# Weak dissipation in extended-Lagrangian Born–Oppenheimer dynamics

## Premises and the recursion

I want to damp the numerical noise in the auxiliary electronic variable of extended-Lagrangian Born–Oppenheimer molecular dynamics while keeping its motion reversible up to a high order in the time step. I work with a scalar model. It has one nuclear coordinate $X$ of mass $m$, a Born–Oppenheimer energy $U(X)$, and one dimensionless electronic variable whose self-consistent ground-state value is $D^{\rm gs}(X)$. An auxiliary variable $P$, with fictitious mass $\mu$, is bound harmonically to $D^{\rm gs}$ with angular frequency $\omega$:

$$L=\tfrac12 m\dot X^2-U(X)+\tfrac12\mu\dot P^2-\tfrac12\mu\omega^2\,(D^{\rm gs}-P)^2 .$$

The Euler–Lagrange equations are

$$m\ddot X=-\frac{dU}{dX}-\mu\omega^2(D^{\rm gs}-P)\frac{dD^{\rm gs}}{dX},\qquad \ddot P=\omega^2(D^{\rm gs}-P).$$

I take $\mu\to0$ at fixed $\omega$. The nucleus then moves on the Born–Oppenheimer surface and the equation for $P$ is unchanged, so I treat $D^{\rm gs}(t)$ as a prescribed smooth function. On the grid $t_n=n\,\delta t$, the Verlet scheme replaces $\ddot P$ by $(P_{n+1}-2P_n+P_{n-1})/\delta t^2$. I define $\kappa=\omega^2\delta t^2>0$ and hold $\kappa$ fixed when I count powers of $\delta t$.

Three more premises complete the model.

1. **Incomplete self-consistency.** In place of $D^{\rm gs}_n$, the update uses the output $D_n$ of a finite self-consistency iteration started from $P_n$. I take this map to be linear, $D_n=D^{\rm gs}_n+\gamma\,(P_n-D^{\rm gs}_n)$, with a real constant $\gamma$. The iteration reduces the error when $|\gamma|<1$. The remaining error does not act back on the nucleus.
2. **White noise.** Each step adds a random error $\xi_n$ with zero mean and $\langle\xi_n\xi_{n'}\rangle=\sigma^2\delta_{nn'}$.
3. **Dissipation.** Each step adds $\alpha\sum_{k=0}^{K}c_kP_{n-k}$, with strength $\alpha\ge0$, real weights $c_k$ and $K\ge3$.

The first premise gives $D_n-P_n=(1-\gamma)(D^{\rm gs}_n-P_n)$. With $q=\kappa(1-\gamma)$ the update is therefore

$$P_{n+1}=2P_n-P_{n-1}+q\,(D^{\rm gs}_n-P_n)+\alpha\sum_{k=0}^{K}c_kP_{n-k}+\xi_n . \tag{1}$$

This equation is linear, so its solution is the sum of a part driven by $D^{\rm gs}$, a part $x_n$ driven by the noise, and a homogeneous part. Inserting $\lambda^n$ in the homogeneous equation gives $F(\lambda)=0$, where

$$F(\lambda)=\lambda-2+\lambda^{-1}+q-\alpha\sum_{k=0}^{K}c_k\lambda^{-k}. \tag{2}$$

By "the roots" I mean the $K+1$ roots of the monic polynomial $\lambda^KF(\lambda)$. Every homogeneous solution decays when all of them lie strictly inside the unit circle.

## Without dissipation the noise accumulates

For $\alpha=0$ and $0<q<4$, there are $K-1$ roots at zero and a pair $e^{\pm i\theta_0}$ with $0<\theta_0<\pi$ and

$$2-2\cos\theta_0=q,\qquad 4\sin^2\theta_0=q(4-q). \tag{3}$$

Let $g_l$ be the response $l$ steps after a unit error, so that $g_l=0$ for $l\le0$ and $g_1=1$. The combination of $e^{\pm il\theta_0}$ with $g_0=0$ and $g_1=1$ is $g_l=\sin(l\theta_0)/\sin\theta_0$. If the noise starts at step zero, then $x_n=\sum_{l=1}^{n}g_l\,\xi_{n-l}$. Errors from different steps are uncorrelated, which gives

$$\langle x_n^2\rangle=\sigma^2\sum_{l=1}^{n}g_l^2=\frac{\sigma^2}{2\sin^2\theta_0}\left[n-\frac{\sin(n\theta_0)\cos\big((n+1)\theta_0\big)}{\sin\theta_0}\right]. \tag{4}$$

Here I used $2\sin^2(l\theta_0)=1-\cos(2l\theta_0)$ and summed the cosines as a geometric series. The second term in the bracket is bounded, so the variance grows linearly with $n$. To stop this growth I must move the pair of roots inside the circle.

## What reversibility asks of the weights

For a smooth $P(t)$, Taylor expansion of the added term gives

$$\sum_{k=0}^{K}c_kP(t-k\,\delta t)=\sum_{j\ge0}\frac{(-\delta t)^j}{j!}\,M_j\,P^{(j)}(t),\qquad M_j=\sum_{k=0}^{K}c_kk^j, \tag{5}$$

with $M_0=\sum_kc_k$. I require $M_0=0$, so that a constant $P=D^{\rm gs}$ remains a solution of the noise-free update.

Under $t\to-t$ a derivative of order $j$ acquires the factor $(-1)^j$. The Verlet difference expands in even derivatives and the restoring term contains no derivative, so both are unchanged. The same holds for the even terms of (5). The breaking of reversibility is thus carried by the odd moments, and I remove those below order $2{K}-3$:

$$M_0=0,\qquad M_1=M_3=\dots=M_{2{K}-5}=0. \tag{6}$$

These are $K-1$ linear conditions on $K+1$ weights. To solve them I put $\lambda=e^{i\theta}$ and define

$$u(\theta)=2-2\cos\theta,\qquad E(\theta)=\sum_{k=0}^{K}c_k\cos k\theta,\qquad S(\theta)=\sum_{k=1}^{K}c_k\sin k\theta .$$

Equation (2) becomes

$$F(e^{i\theta})=q-u(\theta)-\alpha E(\theta)+i\alpha S(\theta). \tag{7}$$

The odd moments are the Taylor coefficients of $S$, up to signs and factorials:

$$S(\theta)=\sum_{j\ge0}\frac{(-1)^jM_{2j+1}}{(2j+1)!}\,\theta^{2j+1}. \tag{8}$$

The conditions on them therefore say that $S=O(\theta^{2{K}-3})$.

The ratio $\sin k\theta/\sin\theta$ is a Chebyshev polynomial of the second kind, of degree $k-1$ in $\cos\theta$ and hence in $u$. For $k=1,\dots,K$ these ratios form a basis of the polynomials in $u$ of degree at most $K-1$. Choosing $c_1,\dots,c_K$ is then the same as choosing one such polynomial $Q$ in $S=\sin\theta\,Q(u)$, and $c_0$ follows from $M_0=0$. Since $u=\theta^2+O(\theta^4)$, the required order of $S$ means that $Q$ is divisible by $u^{K-2}$. The general solution of (6) is

$$S(\theta)=\sin\theta\;u^{K-2}\,(a+bu), \tag{9}$$

with two free constants $a$ and $b$. The choice $a=0$ would cancel the moment of order $2{K}-3$ as well; I treat the case $a\neq0$. Comparing the leading terms of (8) and (9) gives

$$M_{2{K}-3}=(-1)^K\,a\,(2{K}-3)!\,. \tag{10}$$

One constant is a scale that can be absorbed into $\alpha$. The other needs a further condition, which I obtain from damping and stability.

## Damping to first order

Equation (7) holds for complex $\theta$ too, because both sides are entire functions. For $\alpha=0$ and $0<q<4$, its zero at $\theta_0$ is simple, with derivative $-2\sin\theta_0\ne0$. By the implicit function theorem it moves analytically to $\theta_0+\varepsilon$ when $\alpha$ is switched on. The first-order terms of (7) give

$$-2\sin\theta_0\,\varepsilon-\alpha E(\theta_0)+i\alpha S(\theta_0)=0,\qquad \varepsilon=\alpha\,\frac{-E(\theta_0)+iS(\theta_0)}{2\sin\theta_0}.$$

The modulus of the root is $e^{-\operatorname{Im}\varepsilon}$, and its complex conjugate has the same modulus. I define the decay rate per step as $\Gamma=-\ln\max|\lambda|$, with the maximum taken over the roots. For small $\alpha$ the other $K-1$ roots stay near zero, so the pair sets the rate. Using (9) and $u(\theta_0)=q$, I find

$$\Gamma=\Gamma_1+O(\alpha^2),\qquad \Gamma_1=\frac{\alpha S(\theta_0)}{2\sin\theta_0}=\frac{\alpha}{2}\,q^{K-2}(a+bq). \tag{11}$$

I ask for $\Gamma_1>0$ at every $q$ between 0 and 4 when $\alpha>0$. Since $a\ne0$, this requires $a>0$, and I fix the scale by setting $a=4$. The factor $4+bq$ is then positive on the whole open interval provided that $b\ge-1$. For these values of $b$,

$$S(\theta)>0\qquad\text{for }0<\theta<\pi. \tag{12}$$

## The stability region at finite strength

Let $\alpha>0$. By (7), a root on the unit circle needs $S(\theta)=0$. Because $S$ is odd and obeys (12), the candidates are $\lambda=1$ and $\lambda=-1$. With $M_0=0$, equation (2) gives

$$F(1)=q,\qquad F(-1)=q-4+2\alpha B,\qquad B=\sum_{k\ \rm odd}c_k, \tag{13}$$

where I used $\sum_k(-1)^kc_k=M_0-2B$.

I can write $B$ as an integral of (9). The expansion $\sin k\theta/\sin\theta=\sum_{r=0}^{k-1}\cos\big((k-1-2r)\theta\big)$ contains one constant term for odd $k$ and none for even $k$. Its average over $(0,\pi)$ is therefore 1 or 0, respectively. The average of $u^r=|1-e^{i\theta}|^{2r}$ is the constant term of its binomial expansion, $\binom{2r}{r}$. Hence

$$B=\frac1\pi\int_0^\pi\frac{S(\theta)}{\sin\theta}\,d\theta=4\binom{2{K}-4}{K-2}+b\binom{2{K}-2}{K-1}, \tag{14}$$

and $B>0$ by (12).

Now I consider the open triangle in the $(\alpha,q)$ plane defined by

$$\alpha>0,\qquad 0<q<4-2\alpha B. \tag{15}$$

By (13), no root lies on the unit circle anywhere in this triangle. The roots of a monic polynomial depend continuously on its coefficients, and the triangle is connected. The number of roots inside the circle is thus the same at all its points. At fixed $q$ and small $\alpha$, the $K-1$ roots near zero are inside, and so is the pair, by (11). All $K+1$ roots therefore lie strictly inside the circle throughout the triangle.

For $\alpha>0$ the bounds on $q$ are also necessary. If $q\le0$, then $F(1)\le0$ while $F\to+\infty$ as $\lambda\to+\infty$, so there is a real root $\lambda\ge1$. If $q\ge4-2\alpha B$, then $F(-1)\ge0$ while $F\to-\infty$ as $\lambda\to-\infty$, so there is a real root $\lambda\le-1$.

As $\gamma$ runs over $-1<\gamma<1$, the parameter $q=\kappa(1-\gamma)$ covers $0<q<2\kappa$. The necessary and sufficient condition for decay at every such $\gamma$ is thus

$$\kappa\le2-\alpha B. \tag{16}$$

By continuity the roots then stay in the closed unit disc for $|\gamma|\le1$. At $\gamma=1$ there is a root at $\lambda=1$. At $\gamma=-1$ there is a root at $\lambda=-1$ when (16) is an equality.

## The weights and the spring constant

At fixed $\alpha$ and $a=4$, the leading irreversible term is independent of $b$, by (10). Equation (14) shows that $B$ increases with $b$. The widest range of $\kappa$ in (16) therefore belongs to the smallest admissible value, $b=-1$, and I choose it. Since $4\sin^2\theta=u(4-u)$, this gives

$$S(\theta)=\sin\theta\;u^{K-2}(4-u)=4\sin^3\theta\;u^{K-3}. \tag{17}$$

The choice is equivalent to $S'(\pi)=0$, that is, to $\sum_k(-1)^kk\,c_k=0$. This is the condition that has to be added to (6) to fix the weights up to their scale.

For $K=3$, the identity $4\sin^3\theta=3\sin\theta-\sin3\theta$ gives $c_1,c_2,c_3$ directly. Each increase of $K$ by one multiplies $S$ by $u$, and

$$u\sin k\theta=2\sin k\theta-\sin(k+1)\theta-\sin(k-1)\theta .$$

Applying this rule twice, I obtain

$$K=4:\quad S=6\sin\theta-2\sin2\theta-2\sin3\theta+\sin4\theta,$$

$$K=5:\quad S=14\sin\theta-8\sin2\theta-3\sin3\theta+4\sin4\theta-\sin5\theta .$$

In each case $c_0=-\sum_{k\ge1}c_k$. For $b=-1$, the relation $\binom{2{K}-2}{K-1}=\frac{2(2{K}-3)}{K-1}\binom{2{K}-4}{K-2}$ reduces (14) to

$$B=\frac{2}{K-1}\binom{2{K}-4}{K-2}.$$

The results are:

| $K$ | $(c_0,\dots,c_K)$ | First nonzero odd moment | Largest $\kappa$ |
|---|---|---|---|
| 3 | $(-2,3,0,-1)$ | $M_3$ | $2-2\alpha$ |
| 4 | $(-3,6,-2,-2,1)$ | $M_5$ | $2-4\alpha$ |
| 5 | $(-6,14,-8,-3,4,-1)$ | $M_7$ | $2-10\alpha$ |

Stability ties the largest $\kappa$ to $\alpha$ and leaves $\alpha$ free in the range $0<\alpha<2/B$. By (5) and (10), the first term of the update (1) that changes sign under time reversal is

$$4\,(-1)^{K+1}\,\alpha\,\delta t^{\,2{K}-3}\,P^{(2{K}-3)}(t). \tag{18}$$

## The noise floor

Inside the triangle (15), the response $g_l$ is bounded by a decaying exponential. I multiply its recursion by $\lambda^{-l}$ and sum over $l$, which gives $\sum_{l\ge1}g_l\lambda^{-l}=1/F(\lambda)$ for $|\lambda|\ge1$. Parseval's theorem on the unit circle, together with (7), then turns $\sigma^2\sum_lg_l^2$ into

$$\langle x^2\rangle_\infty=\frac{\sigma^2}{\pi}\int_0^\pi\frac{d\theta}{\big(q-u-\alpha E\big)^2+\alpha^2S^2}. \tag{19}$$

The denominator has no zero on the interval, so the variance tends to a finite limit.

As $\alpha\to0$ at fixed $q$, the integrand develops a narrow peak near $\theta_0$. There $F\simeq-2\sin\theta_0\,(\theta-\theta_0-\varepsilon)$, so the peak is a Lorentzian of half-width $\Gamma_1$ and area $\pi/(4\Gamma_1\sin^2\theta_0)$. With (3) and (11), the leading term is

$$\langle x^2\rangle_\infty\simeq\frac{\sigma^2}{4\Gamma_1\sin^2\theta_0}=\frac{2\sigma^2}{\alpha\,q^{K-1}(4-q)^2}. \tag{20}$$

This equals the linearly growing part of (4) at $n=1/(2\Gamma_1)$. In this limit the damped recursion holds as much noise as the undamped one collects in that number of steps.

## The phase lag of the driven motion

To measure the irreversibility, I drive (1) with one Fourier component $D^{\rm gs}_n=e^{i\varphi n}$. Here $\varphi=\Omega\,\delta t$, and $\Omega$ is an angular frequency of the nuclear motion. The driven solution is $P_n=H e^{i\varphi n}$ with

$$H(\varphi)=\frac{q}{F(e^{i\varphi})}.$$

Real coefficients imply that $H(-\varphi)$ is the complex conjugate of $H(\varphi)$. A recursion symmetric under $n\to-n$ has $H(-\varphi)=H(\varphi)$, so its response is real. I therefore write $H=|H|e^{-i\Delta}$ and take the lag $\Delta$ as the measure. For $\varphi$ small enough that the real part of $F$ is positive, (7) and (17) give

$$\Delta=\arctan\frac{\alpha S(\varphi)}{q-u(\varphi)-\alpha E(\varphi)}=\frac{4\alpha}{q}\,(\Omega\,\delta t)^{2{K}-3}\left[1+O(\varphi^2)\right]. \tag{21}$$

The output $D_n$ has the response $1+\gamma(H-1)$. Its imaginary part is $\gamma\operatorname{Im}H$, which carries the same power of $\delta t$.

For the amplitude I use $u=\varphi^2+O(\varphi^4)$ and $E=-M_2\varphi^2/2+O(\varphi^4)$:

$$|H|=1+\frac{1-\alpha M_2/2}{\kappa(1-\gamma)}\,\varphi^2+O(\varphi^4),$$

with $M_2=-6$ for both $K=3$ and $K=5$. The leading amplitude error falls as $1/\kappa$, so I take the largest stable value, $\kappa=2-\alpha B$.

The roots depend on $\alpha$, $\kappa$ and $\gamma$, and not on $\delta t$. Reducing the step thus leaves the decay per step and the noise floor unchanged, while the lag falls as $\delta t^{2{K}-3}$. These conclusions hold for the linear scalar map with constant $|\gamma|<1$, prescribed nuclear motion, white noise of fixed size per step, and $0<\alpha<2/B$.

## Numerical illustration

I take white noise with $\sigma$ = 10⁻⁶ per step and an assumed error factor $\gamma$ = 0.25. The assumed strengths are $\alpha$ = 0.15 for $K=3$ and $\alpha$ = 0.018 for $K=5$. Equality in (16) then gives $\kappa$ = 1.70 and $\kappa$ = 1.82, respectively. The drive has 50 steps per period, so $\varphi$ = 0.126.

In the table, $\Gamma_1$ comes from (11) with $a=4$ and $b=-1$, and $\Gamma$ from the roots of (2). The noise floor is the square root of (19), and the lag is the arctangent in (21).

| Quantity | $K=3$ | $K=5$ |
|---|---|---|
| $q$ | 1.275 | 1.365 |
| First-order rate $\Gamma_1$ per step | 0.261 | 0.0603 |
| Rate $\Gamma$ per step | 0.280 | 0.0419 |
| Decay time $1/\Gamma$ in steps | 3.57 | 23.9 |
| Root-mean-square noise floor | 1.24 × 10⁻⁶ | 2.39 × 10⁻⁶ |
| Lag $\Delta$ in radians | 9.43 × 10⁻⁴ | 2.61 × 10⁻⁸ |
| Lag with $\delta t$ halved, in radians | 1.17 × 10⁻⁴ | 2.04 × 10⁻¹⁰ |

Halving the step divides the lag by 8.06 for $K=3$ and by 128.2 for $K=5$. Both ratios lie within 2 percent of the limiting values $2^{2{K}-3}$ that follow from (21).

The lag falls much more steeply for $K=5$ than for $K=3$ as the number of steps per period grows, with slopes that approach $-7$ and $-3$ on logarithmic axes. I plot the arctangent in (21) and its leading term $4\alpha(\Omega\,\delta t)^{2{K}-3}/q$, holding $\gamma$ = 0.25 fixed, with $\alpha$ = 0.15 and $\kappa$ = 1.70 for $K=3$, and $\alpha$ = 0.018 and $\kappa$ = 1.82 for $K=5$. The leading term follows the full lag closely and falls a little below it at the coarsest steps.

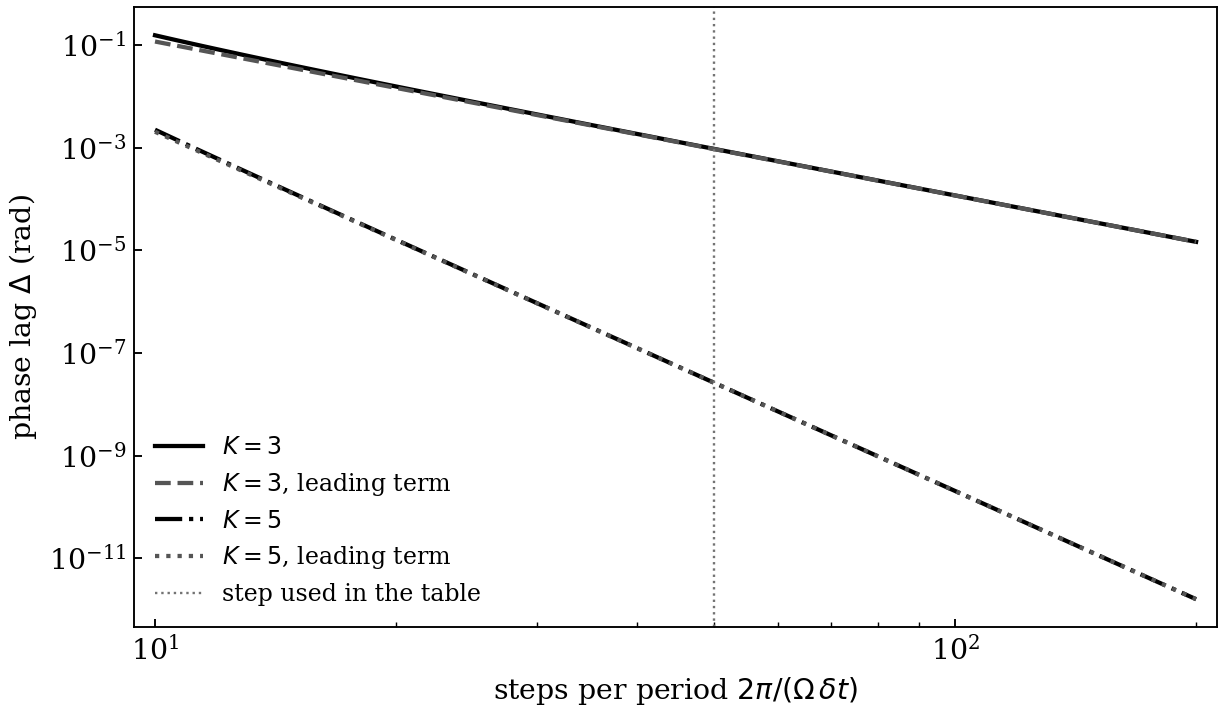

For the undamped recursion I set $\alpha=0$ and $\kappa$ = 2, with the same $\gamma$ and $\sigma$. Equation (4) gives a root-mean-square noise of 2.31 × 10⁻⁴ after 100000 steps, which is 96.6 times the floor for $K=5$. The root-mean-square noise of both damped recursions stays below $3\sigma$ however long they run. For these parameters, going from $K=3$ with $\alpha$ = 0.15 to $K=5$ with $\alpha$ = 0.018 raises the noise floor by a factor of 1.93 and lowers the phase lag by a factor of 3.61 × 10⁴.